# Activation energy and Arrhenius curvature in conventional transition-state theory

## 1. Premises and conventions

The reaction is an elementary bimolecular gas step, A + B → products, with A and B distinct. Its rate per volume is $k[\mathrm A][\mathrm B]$, where brackets denote number densities. Write $\beta=1/k_BT$. Energies and heat capacities are per molecule; multiplication by $N_A$ gives molar values. The label $\ddagger$ marks the transition state (TS), and R marks the pair of reactants.

- **P1. Equilibrium.** The reactants are ideal gases with Boltzmann populations. Systems that cross the dividing surface towards products have the populations they would have in equilibrium with the reactants.
- **P2. Fixed dividing surface.** Motion takes place on one potential-energy surface with a first-order saddle at height $V^\ddagger$ above the minimum of the separated reactants. The dividing surface is $\xi=0$, where $\xi$ is the unstable normal coordinate of the saddle. It does not move with temperature.
- **P3. Classical passage.** At the dividing surface $\xi$ separates from the other coordinates and moves classically. Each forward crossing counts as one reactive event: no recrossing, no tunnelling.
- **P4. Separable modes.** Translation and rigid overall rotation are classical. Vibrations are harmonic and quantised. Each species has one electronic level, of degeneracy $g$. Nuclear-spin weights are the same for the TS and the reactant pair, and cancel.

Sections 2–5 use P1–P3. P4 is added from Section 6 on.

**Energy zeros.** The levels $\epsilon_i$ of each species are counted from its own ground level. In a volume $\mathcal V$ its partition function is

$$Q=\sum_i e^{-\beta\epsilon_i},\qquad q=Q/\mathcal V .$$

For a classical mode the sum stands for a phase-space integral. For an ideal gas $q$ is independent of $\mathcal V$. The TS function $q^\ddagger$ contains every degree of freedom except $\xi$.

The threshold $E_0$ is the ground level of the TS minus the ground level of the reactants. It is independent of $T$. With harmonic frequencies $\nu_j$,

$$E_0=V^\ddagger+\tfrac12\sum_{j\in\ddagger}h\nu_j-\tfrac12\sum_{j\in \mathrm R}h\nu_j . \tag{1}$$

The imaginary frequency of $\xi$ is in neither sum.

## 2. Activation energy and curvature

The Arrhenius plot is $\ln k$ against $\beta$, with $k$ expressed in a fixed unit. Since $d/d\beta=-k_BT^2\,d/dT$, its negative slope has two equivalent forms, which define the activation energy:

$$E_a\equiv-\frac{d\ln k}{d\beta}=k_BT^2\,\frac{d\ln k}{dT}. \tag{2}$$

Differentiate once more:

$$\frac{d^2\ln k}{d\beta^2}=-\frac{dE_a}{d\beta}=(k_BT)^2\,\gamma,\qquad \gamma\equiv\frac1{k_B}\frac{dE_a}{dT}. \tag{3}$$

The plot is called *curved upward* where this second derivative is positive. Upward curvature, $\gamma>0$, and an activation energy that rises with $T$ are therefore the same statement. Plotting against $1/T$ rescales the abscissa by a positive constant and keeps the sign.

**Meaning of $\gamma$.** For $k=BT^{m}e^{-\beta E'}$ with constant $B$, $m$ and $E'$, Eq. (2) gives $E_a=E'+mk_BT$, so $\gamma=m$. Hence $\gamma(T)$ is the exponent of the three-parameter form that matches the value, slope and curvature of $\ln k$ at $T$.

**Departure from a straight line.** The tangent to the plot at a reference temperature $T_0$, with $\beta_0=1/k_BT_0$, is

$$k_{\rm tan}(T)=k(T_0)\,e^{-E_a(T_0)(\beta-\beta_0)} .$$

Integrate Eq. (2) from $T_0$ to $T$ for both $k$ and $k_{\rm tan}$, and subtract:

$$\ln\frac{k(T)}{k_{\rm tan}(T)}=\int_{T_0}^{T}\frac{E_a(T')-E_a(T_0)}{k_BT'^2}\,dT'. \tag{4}$$

If $\gamma>0$ between $T_0$ and a higher $T$, the integrand is positive and the tangent underestimates $k(T)$.

## 3. The rate constant

**Step 1: populations.** In an ideal Boltzmann gas a state of energy $\epsilon_i$ has mean occupation $\lambda e^{-\beta\epsilon_i}$, where $\lambda$ is the absolute activity. The sum over states is the number of molecules, so

$$\lambda_A=[\mathrm A]/q_A,\qquad \lambda_B=[\mathrm B]/q_B .$$

At equilibrium chemical potentials add, so activities multiply. By P1 a forward-moving state of the combined system has occupation $\lambda_A\lambda_Be^{-\beta E}$, with $E$ counted from the reactant ground level.

**Step 2: states at the dividing surface.** Let $p$ be the momentum conjugate to $\xi$ and $m^*$ the associated mass. By P3 the energy of a system in TS level $i$ is a sum:

$$E=E_0+\epsilon_i+\epsilon_\xi,\qquad \epsilon_\xi=p^2/2m^* .$$

A phase-space cell $d\xi\,dp$ holds $d\xi\,dp/h$ states of this motion.

**Step 3: flux.** In a time $dt$ the systems with $p>0$ that lie within $d\xi=(p/m^*)\,dt$ of the surface cross it. Since $(p/m^*)\,dp=d\epsilon_\xi$, the number of crossings per time from level $i$ and interval $d\epsilon_\xi$ is

$$d\Phi_i=\lambda_A\lambda_B\,e^{-\beta(E_0+\epsilon_i+\epsilon_\xi)}\,\frac{d\epsilon_\xi}{h}. \tag{5}$$

The mass $m^*$ has dropped out.

**Step 4: sum.** The integral over $\epsilon_\xi$ from $0$ to $\infty$ gives $1/\beta$, and the sum over $i$ gives $Q^\ddagger$. By P3 the total flux divided by $\mathcal V$ is the rate $k[\mathrm A][\mathrm B]$. Insert the activities and cancel the densities:

$$k=\frac{1}{\beta h}\,\frac{q^\ddagger}{q_Aq_B}\,e^{-\beta E_0}. \tag{6}$$

## 4. Activation energy and its temperature derivative

Take derivatives at fixed volume. The levels are then independent of $T$; for the TS this uses P2. Differentiating the sum $Q$ term by term gives

$$-\frac{d\ln q}{d\beta}=\frac1Q\sum_i\epsilon_ie^{-\beta\epsilon_i}=\langle\epsilon\rangle\equiv U. \tag{7}$$

$U$ is the thermal energy above the ground level. It contains no zero-point energy, which is already in $E_0$. A second derivative gives the variance of the energy:

$$\frac{d^2\ln q}{d\beta^2}=\langle\epsilon^2\rangle-\langle\epsilon\rangle^2=-\frac{dU}{d\beta}=k_BT^2C_V, \tag{8}$$

where $C_V=dU/dT$. For the reactant pair put $U_{\rm R}=U_A+U_B$ and $C_{V,\rm R}=C_{V,A}+C_{V,B}$.

The logarithm of Eq. (6) is

$$\ln k=-\beta E_0-\ln(\beta h)+\ln q^\ddagger-\ln q_A-\ln q_B .$$

Apply $-d/d\beta$. The first term gives $E_0$, the second gives $1/\beta$, and Eq. (7) handles the other three:

$$\boxed{E_a=E_0+k_BT+U^\ddagger-U_{\rm R}} \tag{9}$$

Differentiate with respect to $T$, with $E_0$ constant:

$$\boxed{\frac{dE_a}{dT}=k_B+C_V^\ddagger-C_{V,\rm R}} \tag{10}$$

Consequences:

- The barrier height is absent from Eq. (10). Raising $V^\ddagger$ at fixed level spacings shifts $E_a$ by a constant and leaves the curvature unchanged.
- The plot curves upward where $C_V^\ddagger+k_B>C_{V,\rm R}$ and downward where the inequality is reversed.
- A constant factor in $k$ affects neither result.

**Enthalpy form.** An ideal gas has enthalpy $U+k_BT$ per molecule above its ground level. Two molecules form one TS, so the activation enthalpy is $\Delta H^\ddagger=E_0+U^\ddagger-U_{\rm R}-k_BT$. Equation (9) becomes $E_a=\Delta H^\ddagger+2k_BT$.

**Dependence on the rate convention.** If the same rate is written $k_pp_Ap_B$ with partial pressures, then $k_p=k/(k_BT)^2$. The activation energy of $k_p$ is lower by $2k_BT$, and its $\gamma$ is lower by 2. All statements below refer to $k$.

## 5. Tolman's interpretation

Divide Eq. (5) by the total flux. The probability that a reactive event passes through level $i$ with kinetic energy in $d\epsilon_\xi$ is

$$dP_i=\frac{e^{-\beta\epsilon_i}}{Q^\ddagger}\;\beta e^{-\beta\epsilon_\xi}\,d\epsilon_\xi .$$

This is a product, so $\epsilon_i$ and $\epsilon_\xi$ are independent: their means add, and so do their variances. The first factor has mean $U^\ddagger$ and variance $k_BT^2C_V^\ddagger$, by Eqs. (7) and (8). The second has

$$\langle\epsilon_\xi\rangle=\int_0^\infty\epsilon_\xi\,\beta e^{-\beta\epsilon_\xi}d\epsilon_\xi=k_BT,\qquad \langle\epsilon_\xi^2\rangle=2(k_BT)^2,$$

and hence variance $(k_BT)^2$. The term $k_BT$ in Eq. (9) is thus the flux-weighted mean kinetic energy along the reaction coordinate.

The mean energy of the reacting systems is $\langle E\rangle_{\rm rx}=E_0+U^\ddagger+k_BT$. The mean energy of all reactant pairs, from the same zero, is $\langle E\rangle_{\rm R}=U_{\rm R}$. Equation (9) therefore reads

$$E_a=\langle E\rangle_{\rm rx}-\langle E\rangle_{\rm R}. \tag{11}$$

This is Tolman's result: the activation energy is the mean energy of the pairs that react minus the mean energy of all pairs.

Likewise the two variances are $(k_BT)^2+k_BT^2C_V^\ddagger$ and $k_BT^2C_{V,\rm R}$. Their difference is $k_BT^2$ times Eq. (10), so by Eq. (3)

$$\frac{d^2\ln k}{d\beta^2}=\mathrm{Var}_{\rm rx}(E)-\mathrm{Var}_{\rm R}(E). \tag{12}$$

The plot curves upward where the energy distribution of the reacting pairs has the larger variance.

## 6. Contributions of the modes

Under P4 the energy of a species is a sum over modes. Then $q$ is a product, and $\ln q$, $U$ and $C_V$ are sums.

**Electronic level.** The factor $g$ is constant and contributes nothing to $U$ or $C_V$.

**Translation.** For mass $M$, $q_{\rm tr}=(2\pi M/\beta h^2)^{3/2}$. Equation (7) gives $U=\tfrac32k_BT$, so $C_V=\tfrac32k_B$.

**Rotation.** Let $\sigma$ be the symmetry number and $I$, or $I_1,I_2,I_3$, the moments of inertia. For linear and nonlinear rotors respectively,

$$q_{\rm rot}=\frac{8\pi^2I}{\sigma\beta h^2},\qquad q_{\rm rot}=\frac{\sqrt{\pi I_1I_2I_3}}{\sigma}\left(\frac{8\pi^2}{\beta h^2}\right)^{3/2}.$$

Both have the form $q_{\rm rot}\propto\beta^{-r/2}$, with $r$ the number of rotations: 0 for an atom, 2 for a linear species, 3 for a nonlinear one. Hence $U=\tfrac r2k_BT$ and $C_V=\tfrac r2k_B$.

**Vibration.** The levels above the ground level are $vh\nu$, with $v=0,1,2,\dots$ Put $u=h\nu/k_BT$. The geometric series gives

$$q_{\rm vib}=\sum_{v=0}^\infty e^{-vu}=\frac1{1-e^{-u}} .$$

Apply Eq. (7), with $du/d\beta=h\nu$. The thermal energy of the mode is

$$W(\nu)=\frac{h\nu\,e^{-u}}{1-e^{-u}}=\frac{h\nu}{e^u-1}. \tag{13}$$

Differentiate with $du/dT=-u/T$, and use $e^u-1=2e^{u/2}\sinh(u/2)$:

$$\frac{dW}{dT}=k_B\,\phi(u),\qquad \phi(u)=\frac{u^2e^u}{(e^u-1)^2}=\left(\frac{y}{\sinh y}\right)^2,\qquad y=\frac u2. \tag{14}$$

Three properties of $\phi$ are needed.

1. *Bounds.* For $y>0$, $\sinh y>y$, so $0<\phi<1$.
2. *Monotonicity.* Logarithmic differentiation gives $d\ln\phi/d\ln u=-2L$, with $L=y\coth y-1$. Since $\tanh y<y$, $L$ is positive. So $\phi$ falls with $u$: it rises with temperature, and at a given temperature the softer mode has the larger heat capacity.
3. *Limits.* As $u\to\infty$, both $W/k_BT$ and $\phi$ tend to zero. For small $u$, expansion of the exponential gives

$$\frac{W}{k_BT}=1-\frac u2+\frac{u^2}{12}+O(u^4),\qquad \phi=1-\frac{u^2}{12}+O(u^4). \tag{15}$$

## 7. Counting the modes

Collect the terms of Eq. (9) that are linear in $T$, in units of $k_BT$. The reaction coordinate gives 1. Translation gives $\tfrac32-3$, because two molecules become one. Rotation gives $\tfrac12(r^\ddagger-r_{\rm R})$, with $r_{\rm R}=r_A+r_B$. The total is

$$n=\tfrac12\,(r^\ddagger-r_{\rm R}-1).$$

With $N$ atoms in all, the reactants have $f_{\rm R}=3N-6-r_{\rm R}$ vibrations. The TS has three translations and the coordinate $\xi$, which leaves $f^\ddagger=3N-4-r^\ddagger$ bound vibrations. The surplus is

$$\Delta f=f^\ddagger-f_{\rm R}=2+r_{\rm R}-r^\ddagger,\qquad\text{so}\qquad n=\tfrac12(1-\Delta f).$$

Equations (9) and (10) become

$$E_a=E_0+nk_BT+\sum_{j\in\ddagger}W(\nu_j)-\sum_{j\in\rm R}W(\nu_j), \tag{16}$$

$$\gamma=n+\sum_{j\in\ddagger}\phi(u_j)-\sum_{j\in\rm R}\phi(u_j). \tag{17}$$

Pair each reactant vibration with one TS vibration and call these modes *conserved*. The remaining $\Delta f$ vibrations of the TS are *transitional*. The sums do not depend on the pairing. Distribute the $-\tfrac12\Delta f$ in $n$ over the transitional modes:

$$\gamma=\frac12+\sum_{\rm transitional}\Big[\phi(u_j)-\frac12\Big]+\sum_{\rm conserved}\Big[\phi(u_j^\ddagger)-\phi(u_j^{\rm R})\Big]. \tag{18}$$

Each transitional mode replaces a free classical motion, of heat capacity $\tfrac12k_B$, by an oscillator of heat capacity $k_B\phi$. Its net term rises from $-\tfrac12$ to $+\tfrac12$ as the temperature increases. A conserved mode contributes a positive term if it is softer at the TS, and zero if its frequency is unchanged.

**All vibrations frozen** (every $u_j\to\infty$, rotations classical by P4). The sums vanish, $E_a\to E_0+nk_BT$, and $\gamma\to n$.

**All vibrations classical** (every $u_j\to0$). Insert Eq. (15) in Eq. (16). The terms $-\tfrac12h\nu_j$ cancel the zero-point energies of Eq. (1), leaving

$$E_a=V^\ddagger+\frac{1+\Delta f}{2}\,k_BT+\frac{h^2}{12k_BT}\Big(\sum_{j\in\ddagger}\nu_j^2-\sum_{j\in\rm R}\nu_j^2\Big)+O(T^{-3}). \tag{19}$$

The high-temperature asymptote has intercept $V^\ddagger$, whereas the low-temperature one has intercept $E_0$. The limits of $\gamma$ follow from the shapes of the species:

| Reactants | TS | $\Delta f$ | $\gamma$, frozen | $\gamma$, classical |
|---|---|---|---|---|
| atom + linear | linear | 2 | −1/2 | 3/2 |
| atom + linear | nonlinear | 1 | 0 | 1 |
| atom + nonlinear | nonlinear | 2 | −1/2 | 3/2 |
| linear + linear | nonlinear | 3 | −1 | 2 |
| nonlinear + nonlinear | nonlinear | 5 | −2 | 3 |

In each row the plot curves upward at high enough temperature. For $\Delta f\ge2$ the two limits have opposite signs, so by continuity the plot has an inflection.

## 8. Atom + diatomic molecule with a linear transition state

Let A be the atom and B the diatomic molecule, of frequency $\nu_d$. Here $r_{\rm R}=r^\ddagger=2$, so $\Delta f=2$ and $n=-\tfrac12$. The TS has three bound vibrations: a stretch $\nu_s$, paired with $\nu_d$, and a doubly degenerate transitional bend $\nu_b$. Assume $\nu_b<\nu_s<\nu_d$.

Insert the partition functions of Section 6 in Eq. (6). With the reduced mass $\mu=M_AM_B/(M_A+M_B)$,

$$k=\frac{k_BT}{h}\,\frac{g^\ddagger}{g_Ag_B}\left(\frac{h^2}{2\pi\mu k_BT}\right)^{3/2}\frac{\sigma_BI^\ddagger}{\sigma^\ddagger I_B}\;G(T)\,e^{-\beta E_0},$$

$$G(T)=\frac{1-e^{-u_d}}{(1-e^{-u_s})(1-e^{-u_b})^2}.$$

Thus $k\propto T^{-1/2}G(T)\,e^{-\beta E_0}$. Masses, moments of inertia, symmetry numbers and degeneracies sit in the constant of proportionality. Equations (16) and (17) give

$$E_a=E_0-\tfrac12k_BT+2W(\nu_b)+W(\nu_s)-W(\nu_d), \tag{20}$$

$$\gamma=-\tfrac12+2\phi(u_b)+\phi(u_s)-\phi(u_d). \tag{21}$$

The ratio to the tangent at $T_0$ is

$$\frac{k}{k_{\rm tan}}=\left(\frac{T_0}{T}\right)^{1/2}\frac{G(T)}{G(T_0)}\,e^{[E_a(T_0)-E_0](\beta-\beta_0)}. \tag{22}$$

**Bend threshold.** The two bends balance the $-\tfrac12$ in Eq. (21) when $\phi(u_b)=\tfrac14$, that is, when $\sinh y=2y$. Since $\phi$ is monotonic there is a single positive root, $y_0=$ 2.177. With $u_0=2y_0=$ 4.355, define

$$T_b=\frac{h\nu_b}{u_0k_B}. \tag{23}$$

**Claim.** $\gamma$ has a single zero $T_{\rm i}$. It lies below $T_b$, with $\gamma<0$ below it and $\gamma>0$ above it.

*Step 1: $T\ge T_b$.* Here $2\phi(u_b)\ge\tfrac12$. Also $\phi(u_s)>\phi(u_d)$, because $\nu_s<\nu_d$. Hence $\gamma>0$.

*Step 2: existence.* As $T\to0$, Eq. (21) tends to $-\tfrac12$. By continuity $\gamma$ has a zero below $T_b$.

*Step 3: uniqueness.* Define $\chi(u)=T\,d\phi/dT=2\phi L$, which is positive. Then

$$T\frac{d\gamma}{dT}=2\chi(u_b)+\chi(u_s)-\chi(u_d).$$

From the definition of $L$, $y\,dL/dy=L+1-\phi$. Therefore

$$\frac{d\ln\chi}{d\ln u}=-2L+\frac{L+1-\phi}{L}=-\frac{(2L+1)(L-1)+\phi}{L}.$$

For $u\ge4$ we have $y\ge2$, and $\coth y>1$ gives $L>1$. So $\chi$ decreases with $u$ in this range. For $T\le T_b$ the ordering is $u_d>u_s>u_b\ge u_0>4$, which gives $\chi(u_s)>\chi(u_d)$. Thus $\gamma$ increases strictly up to $T_b$ and vanishes once. ∎

Under P1–P4, then, $E_a$ first falls below $E_0$, reaches its minimum at $T_{\rm i}$, and rises from there on. The Arrhenius plot curves downward below $T_{\rm i}$ and upward above it. Above $T_b$ the bends suffice to make the curvature upward. Since P3 excludes tunnelling, upward curvature does not imply tunnelling.

## 9. Numerical illustration: a model of D + H₂

Take a model of the gas-phase exchange D + H₂ → HD + H, with a collinear D–H–H transition state. The four parameters below are assumed, and all results are those of the model.

| Assumed parameter | Value | $h\nu/k_B$ (K) |
|---|---|---|
| Barrier $V^\ddagger$ | 40 kJ/mol | – |
| H₂ stretch, $\nu_d/c$ | 4400 cm⁻¹ | 6331 |
| TS stretch, $\nu_s/c$ | 1800 cm⁻¹ | 2590 |
| TS bend (twice), $\nu_b/c$ | 900 cm⁻¹ | 1295 |

The frequencies obey the ordering of Section 8. Energies below are molar.

**Threshold.** The zero-point term in Eq. (1) is $\tfrac12N_Ahc$ times the wavenumber sum $(\nu_s+2\nu_b-\nu_d)/c$, which makes -4.79 kJ/mol. Hence $E_0=$ 35.21 kJ/mol.

**Activation energy.** The terms of Eq. (20), in kJ/mol:

| $T$ (K) | $-\tfrac12k_BT$ | $2W(\nu_b)$ | $W(\nu_s)-W(\nu_d)$ | $E_a$ |
|---|---|---|---|---|
| 200 | -0.83 | 0.03 | 0 | 34.42 |
| 300 | -1.25 | 0.29 | 0 | 34.26 |
| 1000 | -4.16 | 8.12 | 1.65 | 40.83 |
| 2000 | -8.31 | 23.65 | 5.80 | 56.35 |

**Curvature.** The terms of Eq. (21), and the ratio of Eq. (22) for $T_0=$ 300 K:

| $T$ (K) | $2\phi(u_b)$ | $\phi(u_s)-\phi(u_d)$ | $\gamma$ | $k/k_{\rm tan}$ |
|---|---|---|---|---|
| 200 | 0.130 | 0 | -0.370 | 0.99 |
| 300 | 0.511 | 0.013 | 0.024 | 1 |
| 1000 | 1.742 | 0.517 | 1.759 | 1.43 |
| 2000 | 1.932 | 0.410 | 1.842 | 3.03 |

**Inflection.** Equation (23) gives $T_b=$ 297 K. The zero of Eq. (21) is at $T_{\rm i}=$ 295 K, where $E_a$ has its minimum, 34.26 kJ/mol.

**High temperature.** At 2000 K, $\gamma$ exceeds its limit $\tfrac32$. The limit is approached from above, because $2\nu_b^2+\nu_s^2<\nu_d^2$ makes the $1/T$ term of Eq. (19) negative and its temperature derivative positive.

Equation (21) adds a bend term and a stretch term to the constant $-\tfrac12$; the figure shows both terms and the resulting $\gamma$ against $T$, for the model wavenumbers $\nu_b/c=$ 900 cm⁻¹, $\nu_s/c=$ 1800 cm⁻¹ and $\nu_d/c=$ 4400 cm⁻¹. The bends lift $\gamma$ from its frozen limit $-\tfrac12$ through zero at $T_{\rm i}=$ 295 K, where the stretches still contribute almost nothing. The stretch term passes through a maximum at higher temperature and carries $\gamma$ above the classical limit $\tfrac32$, to which it then falls back.

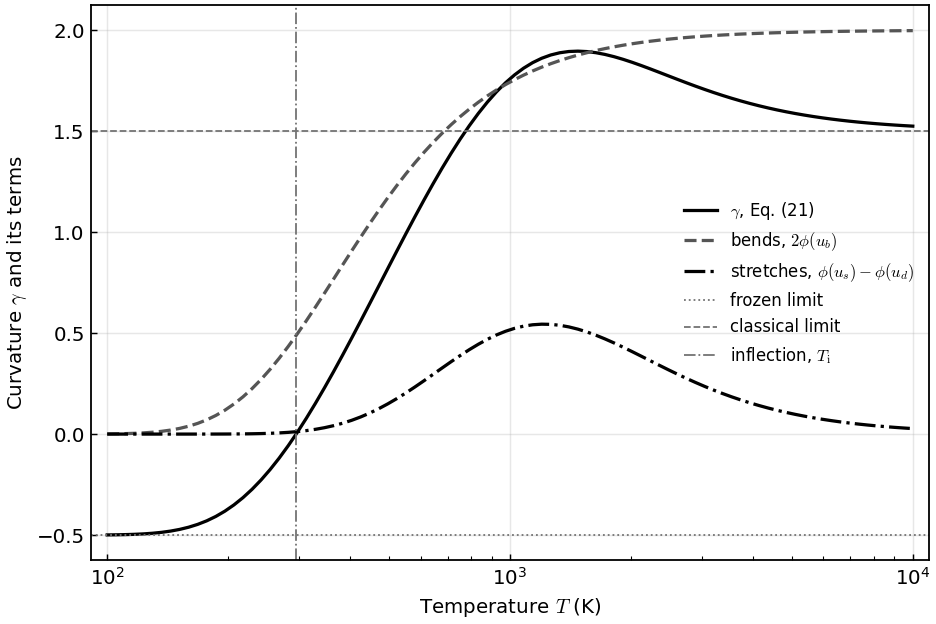

**Net effect.** From 300 K to 1000 K the activation energy rises by 6.57 kJ/mol. The bends supply 7.83 kJ/mol, the stretches 1.65 kJ/mol, and the term linear in $T$ supplies -2.91 kJ/mol. Without the thermal energy of the bends the net change would be negative. With it, and with no tunnelling, the rate constant at 1000 K is 1.43 times its straight-line extrapolation from 300 K.